## Spatial coherence in an Ohmic bath: how an ion cat state responds

A particle in a superposition of two positions drives its surroundings along two different histories, and the coherence between the branches is multiplied by the overlap of those histories. We derive this overlap for an Ohmic bath and use it to predict how the cat state of a Ca⁺ ion responds when one condition is changed at a time.

### Model and conventions

The coordinate $x$ of a particle of mass $M$ is coupled to harmonic oscillators through

$$
H_B(x)=\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\left(q_j-\frac{c_jx}{m_j\omega_j^2}\right)^2\right].
$$

We take an Ohmic spectral density with an exponential cutoff,

$$
J(\omega)=\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j)=\eta\,\omega\,e^{-\omega/\omega_c}. \tag{1}
$$

Eliminating the oscillators from the equation of motion of $x$ gives a friction with the memory kernel

$$
K(u)=\frac{2}{\pi}\int_0^\infty\frac{J(\omega)}{\omega}\cos\omega u\,d\omega=\frac{2\eta}{\pi}\,\frac{\omega_c}{1+\omega_c^2u^2}.
$$

Its integral over $u>0$ is $\eta$. Motion that is slow on the scale $1/\omega_c$ therefore feels the force $-\eta\dot x$. We write $\eta=M\gamma$, so that $\gamma$ is the damping rate of the velocity.

Two further premises define the problem. At time zero the bath is uncorrelated with the particle and is in the thermal state of $H_B(0)$ at temperature $T$; Boltzmann's constant is $k$. Afterwards the two branches follow prescribed paths $x(s)$ and $x'(s)$, with no width and no recoil under the force of the bath.

### The influence functional

Let $U[x]$ be the propagator of the bath along the path $x(s)$. The element of the particle's density matrix that connects the two branches is multiplied by the influence functional

$$
F[x,x']=\mathrm{Tr}\left(U[x]\,\rho_B\,U^\dagger[x']\right).
$$

We call $C=|F|=e^{-\Phi}$ the coherence and $\Phi$ the decoherence exponent.

Each oscillator is driven by the force $c_jx(s)$. In the interaction picture its propagator is, up to a phase, the displacement operator $\exp(\alpha_jb_j^\dagger-\alpha_j^*b_j)$, where $b_j$ is its annihilation operator and

$$
\alpha_j=\frac{ic_j}{\sqrt{2\hbar m_j\omega_j}}\int_0^t x(s)\,e^{i\omega_js}\,ds .
$$

The two propagators in $F$ combine, again up to a phase, into one displacement by $\Delta\alpha_j=\alpha_j-\alpha_j'$. Its thermal average is $\exp[-\tfrac12|\Delta\alpha_j|^2\coth(\hbar\omega_j/2kT)]$. Multiplying over the oscillators and using Eq. (1), we obtain

$$
\Phi=\frac{1}{2\pi\hbar}\int_0^\infty J(\omega)\coth\frac{\hbar\omega}{2kT}\,|Y(\omega)|^2\,d\omega,\qquad Y(\omega)=\int_0^t[x(s)-x'(s)]\,e^{i\omega s}\,ds . \tag{2}
$$

The bath is thus sampled at the frequencies contained in the separation of the paths.

### Branches held a distance $d$ apart

For $x-x'=d$ during the time $t$, we have $|Y|^2=2d^2(1-\cos\omega t)/\omega^2$, and

$$
\Phi=a\int_0^\infty e^{-\omega/\omega_c}\coth\frac{\hbar\omega}{2kT}\,\frac{1-\cos\omega t}{\omega}\,d\omega,\qquad a=\frac{\eta d^2}{\pi\hbar}. \tag{3}
$$

Expand $\coth(\hbar\omega/2kT)=1+2\sum_{n\ge1}e^{-n\hbar\omega/kT}$. Every term is then an integral of the form

$$
\int_0^\infty e^{-\sigma\omega}\,\frac{1-\cos\omega t}{\omega}\,d\omega=\frac12\ln\left(1+\frac{t^2}{\sigma^2}\right),
$$

which holds because both sides vanish at $t=0$ and have the time derivative $t/(\sigma^2+t^2)$. With the dimensionless variables $\tau=kTt/\hbar$ and $\kappa=kT/\hbar\omega_c$, the result is

$$
\frac{\Phi}{a}=\frac12\ln(1+\omega_c^2t^2)+S,\qquad S=\sum_{n=1}^\infty\ln\left[1+\frac{\tau^2}{(n+\kappa)^2}\right]=2\ln\frac{\Gamma(1+\kappa)}{|\Gamma(1+\kappa+i\tau)|}. \tag{4}
$$

The last step is the product formula for the gamma function. The first term comes from the vacuum fluctuations and $S$ from the thermal occupation.

At $\kappa=0$, Euler's product for the hyperbolic sine gives $S_0=\ln[\sinh(\pi\tau)/\pi\tau]$. To bound the effect of a finite $\kappa$, put $v=\tau^2/(n+\kappa)^2$. The $n$th term of $S$ falls with $\kappa$ at the rate $2v/[(1+v)(n+\kappa)]$, which is less than $2\ln(1+v)$. Hence $0\le S_0-S\le2\kappa S_0$.

For $kT\ll\hbar\omega_c$ and $\omega_ct\gg1$ we may therefore replace $S$ by $S_0$ and the vacuum term by $\ln\omega_ct$. With $\Phi$ taken to leading order in these two conditions,

$$
\boxed{\,C(t)\simeq\left[\frac{\hbar\omega_c}{\pi kT}\sinh\frac{\pi kTt}{\hbar}\right]^{-\eta d^2/\pi\hbar}\,} \tag{5}
$$

The thermal time $t_T=\hbar/\pi kT$ separates two regimes. For $t\ll t_T$ the hyperbolic sine is linear in its argument, and the temperature cancels. At $T=0$ this regime extends to arbitrarily long times, and the decay is a power law:

$$
C\simeq(\omega_ct)^{-a}. \tag{6}
$$

For $t\gg t_T$ the hyperbolic sine grows exponentially, and the coherence decays at the rate

$$
\Lambda=\frac{a}{t_T}=\frac{\eta kTd^2}{\hbar^2}. \tag{7}
$$

This rate does not require small $\kappa$. Stirling's formula applied to Eq. (4), for $\tau\to\infty$ at any fixed $\kappa$, gives

$$
\frac{\Phi}{a}\simeq\pi\tau-\ln(2\pi\kappa)-2\kappa\ln\tau+2\ln\Gamma(1+\kappa). \tag{8}
$$

The leading term is $\Phi=\Lambda t$, and the cutoff appears in terms that are constant or logarithmic in time.

### The ion and its electrodes

Place a Ca⁺ ion of charge $e$ between two parallel plates a distance $D$ apart, joined by a resistance $R$ at temperature $T$. By the Shockley–Ramo theorem, an ion moving normal to the plates induces the current $e\dot x/D$. Equating the dissipated power $R(e\dot x/D)^2$ to $\eta\dot x^2$ gives

$$
\eta=\frac{e^2R}{D^2},\qquad a=\frac{e^2R}{\pi\hbar}\left(\frac dD\right)^2,\qquad \Lambda=\frac{e^2RkT}{\hbar^2}\left(\frac dD\right)^2. \tag{9}
$$

The rate also follows from the voltage noise of the resistor. A voltage $V$ shifts the energies of the branches against each other by $eVd/D$. In the classical limit of Nyquist's theorem, $V$ is Gaussian with $\langle V(s)V(s')\rangle=2RkT\,\delta(s-s')$. The relative phase then has the variance $2RkTt\,(ed/\hbar D)^2$. The average of the phase factor is the exponential of minus half this variance, which is $e^{-\Lambda t}$.

We assume a model electrode with $R=$ 1 Ω, $D=$ 0.1 mm and the spectrum (1) with $\omega_c=$ 10¹³ s⁻¹. All numbers below belong to this model. In the reference case the ion has the mass 40 amu, the resistor is at 1 K, and the branches are held $d=$ 100 nm apart for $t=$ 10 ms.

Equation (9) gives $\eta=$ 2.57 × 10⁻³⁰ kg/s, so that $\gamma=$ 3.86 × 10⁻⁵ s⁻¹ and $a=$ 7.75 × 10⁻¹¹. The parameters of the bath are $\kappa=$ 0.0131, $\omega_ct=$ 1.00 × 10¹¹ and $t_T=$ 2.43 ps. The conditions of Eq. (5) are met, and $t\gg t_T$. The rate is $\Lambda=$ 31.9 s⁻¹, and Eq. (4) gives the reference values $\Phi_0=$ 0.319 and $C_0=$ 0.727.

### Question

Starting each time from the reference case, does the exponent $\Phi$ rise or fall, and by what factor, under the following changes?

- (a) The separation $d$ is doubled.
- (b) The gap $D$ is doubled.
- (c) The resistance is tripled.
- (d) The ion is replaced by a calcium isotope of mass 44 amu.
- (e) The resistor is warmed to 300 K.
- (f) The resistor is taken to $T=0$.
- (g) The cutoff $\omega_c$ is raised tenfold.
- (h) The branches are released to oscillate in a harmonic trap, with initial separation $d$.

### Prediction by reasoning

**(a) Separation.** The difference between the displacements of each bath oscillator is proportional to $d$, and the exponent is quadratic in that difference. It rises by a factor of 4, so the coherence becomes $C_0^4$.

**(b) Gap.** The same noise voltage produces half the field at the ion. The relative phase is halved and its variance falls to one quarter. The coherence rises to $C_0^{1/4}$.

**(c) Resistance.** The friction and the noise power are both proportional to $R$. At fixed cutoff the exponent triples, and the coherence becomes $C_0^3$. Changes (a) to (c) act through the prefactor $a$ of Eq. (3), so their factors hold at every time and temperature.

**(d) Mass.** Writing the rate as $M\gamma kTd^2/\hbar^2$ suggests that the heavier ion decoheres faster. However, the electrodes couple to the charge, and Eq. (9) fixes $\eta$ without reference to the mass. The damping rate $\gamma$ falls as $1/M$, the product $M\gamma$ stays the same, and the exponent does not change.

**(e) Warming.** The integrand of Eq. (3) is non-negative and the hyperbolic cotangent grows with $T$, so $\Phi$ rises. The warm bath has $\kappa=$ 3.93, which violates a condition of Eq. (5). Equation (8) still applies, and its leading term predicts a factor equal to the ratio of the temperatures, 300.

**(f) Zero temperature.** The exponent falls, but the vacuum term keeps it above zero. The linear growth $a\pi\tau$ is replaced by the logarithm $a\ln\omega_ct$ of Eq. (6). The predicted factor is $\ln(\omega_ct)/\pi\tau$, with $\tau$ taken at the reference temperature.

**(g) Cutoff.** A higher cutoff strengthens the coupling at every frequency in Eq. (3), so $\Phi$ rises. The rate (7) does not contain $\omega_c$, so the change is not proportional to $t$. Equation (5) predicts that $a\ln10$ is added to the exponent, a fraction 5.6 × 10⁻¹⁰ of its value.

**(h) Oscillation.** The separation becomes $d\cos\Omega s$, where $\Omega$ is the angular frequency of the trap. We consider long times, $\Omega t\gg1$, for which its mean square is $d^2/2$. For $\hbar\Omega\ll kT$ and $\Omega\ll\omega_c$ the noise at $\Omega$ is as strong as at zero frequency, so the exponent is halved. At $T=0$ the noise spectrum $J\coth(\hbar\omega/2kT)$ vanishes at zero frequency but not at $\Omega$. For $\Omega\ll\omega_c$ it gives an exponent of order $a\Omega t$, against $a\ln\omega_ct$ for the held branches. For $\Omega t\gg\ln\omega_ct$, releasing the branches should then increase the exponent, so the sign of this long-time response reverses on cooling.

### Calculation

For changes (a) to (g) we evaluate Eq. (4) with the changed parameter, without the approximations that lead to Eq. (5). At $T=0$ the thermal part $S$ is zero.

| Change | Predicted $\Phi/\Phi_0$ | Calculated $\Phi/\Phi_0$ | $\Phi$ | $C$ |
|---|---|---|---|---|
| Reference | 1 | 1 | 0.319 | 0.727 |
| (a) $d$ doubled | 4 | 4 | 1.27 | 0.280 |
| (b) $D$ doubled | 1/4 | 0.250 | 0.0797 | 0.923 |
| (c) $R$ tripled | 3 | 3 | 0.956 | 0.384 |
| (d) heavier isotope | 1 | 1 | 0.319 | 0.727 |
| (e) warm resistor | 300 | 300 | 95.6 | 3.0 × 10⁻⁴² |
| (f) $T=0$ | 6.16 × 10⁻⁹ | 6.16 × 10⁻⁹ | 1.96 × 10⁻⁹ | 1.00 |
| (g) $\omega_c$ raised tenfold | just above 1 | 1 | 0.319 | 0.727 |

In (d) the damping rate falls to 3.51 × 10⁻⁵ s⁻¹ while the coherence is unchanged. In (e) the decay time $1/\Lambda$ shortens from 31.4 ms to 0.105 ms. Since $\Lambda\propto Td^2$, the warm electrode gives the reference rate if the separation is reduced to 5.77 nm. In (f) the loss of coherence is $1-C\simeq\Phi$, and by Eq. (6) each doubling of the holding time adds $a\ln2=$ 5.37 × 10⁻¹¹ to the exponent.

The response to (g) lies below the resolution of the table. Subtracting the two exponents gives $\Delta\Phi/a=$ 2.81, whereas Eq. (5) predicts $\ln10=$ 2.30. Equation (8) accounts for the difference. Dividing $\kappa$ by 10 also changes the term $-2\kappa\ln\tau$, which contributes 0.495, and the gamma-function term, which contributes 0.013. Thus Eq. (5) gives the sign and the order of magnitude of this response, while its value depends on terms that vanish as $\kappa\to0$.

For (h) we return to Eq. (2) with the prescribed paths $\pm\tfrac12d\cos\Omega s$. At positive frequencies $|Y|^2$ has a peak at $\Omega$, of the form $d^2\sin^2[(\omega-\Omega)t/2]/(\omega-\Omega)^2$. The area of this peak is $\pi d^2t/2$, and its width shrinks as $1/t$. For $\Omega t\gg1$ the exponent therefore grows at the rate

$$
\Lambda_{\rm osc}=\frac{\eta d^2\Omega}{4\hbar}\,e^{-\Omega/\omega_c}\coth z,\qquad \frac{\Lambda_{\rm osc}}{\Lambda}=\frac z2\,e^{-\Omega/\omega_c}\coth z,\qquad z=\frac{\hbar\Omega}{2kT}. \tag{10}
$$

Assume a trap frequency $\Omega/2\pi=$ 1 MHz, so that $\Omega t=$ 6.28 × 10⁴. At the reference temperature $z=$ 2.40 × 10⁻⁵, and the ratio of the rates is 0.500, as predicted. With $\Phi\simeq\Lambda_{\rm osc}t$, the coherence rises from 0.727 to 0.853.

At $T=0$, Eq. (10) leaves the finite rate 3.82 × 10⁻⁴ s⁻¹. Over the same time this contributes 3.82 × 10⁻⁶ to the exponent, which is 1900 times the whole exponent of the held branches in case (f).

Because $z\coth z$ increases monotonically, the two long-time rates are equal at a single temperature. Setting their ratio to 1 gives $z=$ 1.92, or $T=$ 1.25 × 10⁻⁵ K. Above this temperature, releasing the branches slows the decay of coherence; below it, releasing them speeds the decay.

Equating the two rates locates the crossing seen in the figure, which shows the exponent against temperature for held branches, from Eq. (4), and for branches oscillating at $\Omega/2\pi=$ 1 MHz, from Eq. (10), with the model electrode, $d=$ 100 nm and $t=$ 10 ms. At high temperature both exponents are proportional to $T$, and that of the oscillating branches is half as large. On cooling it levels off at 3.82 × 10⁻⁶, while the exponent of the held branches follows $\Lambda t$ through the crossing at 1.25 × 10⁻⁵ K and settles only at the much lower vacuum value 1.96 × 10⁻⁹.

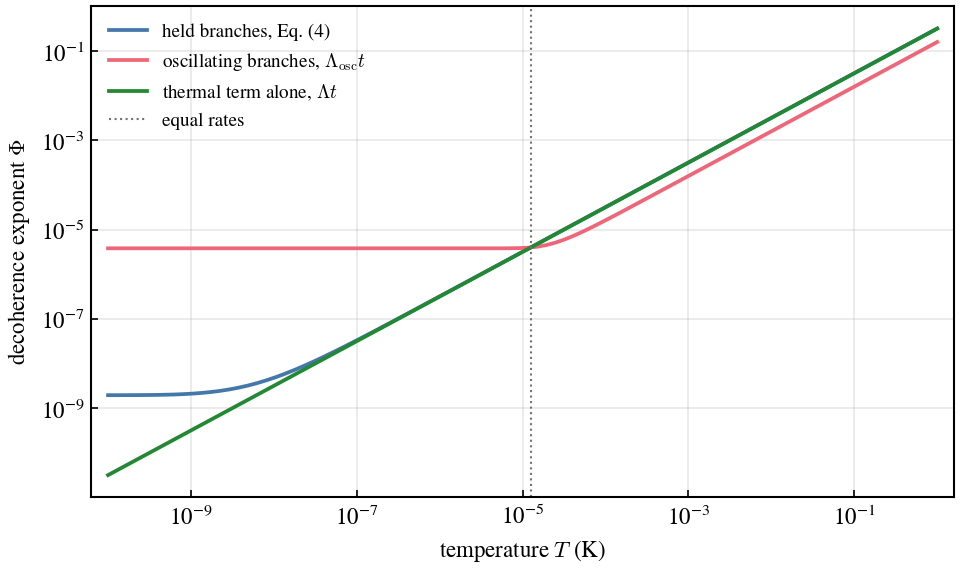

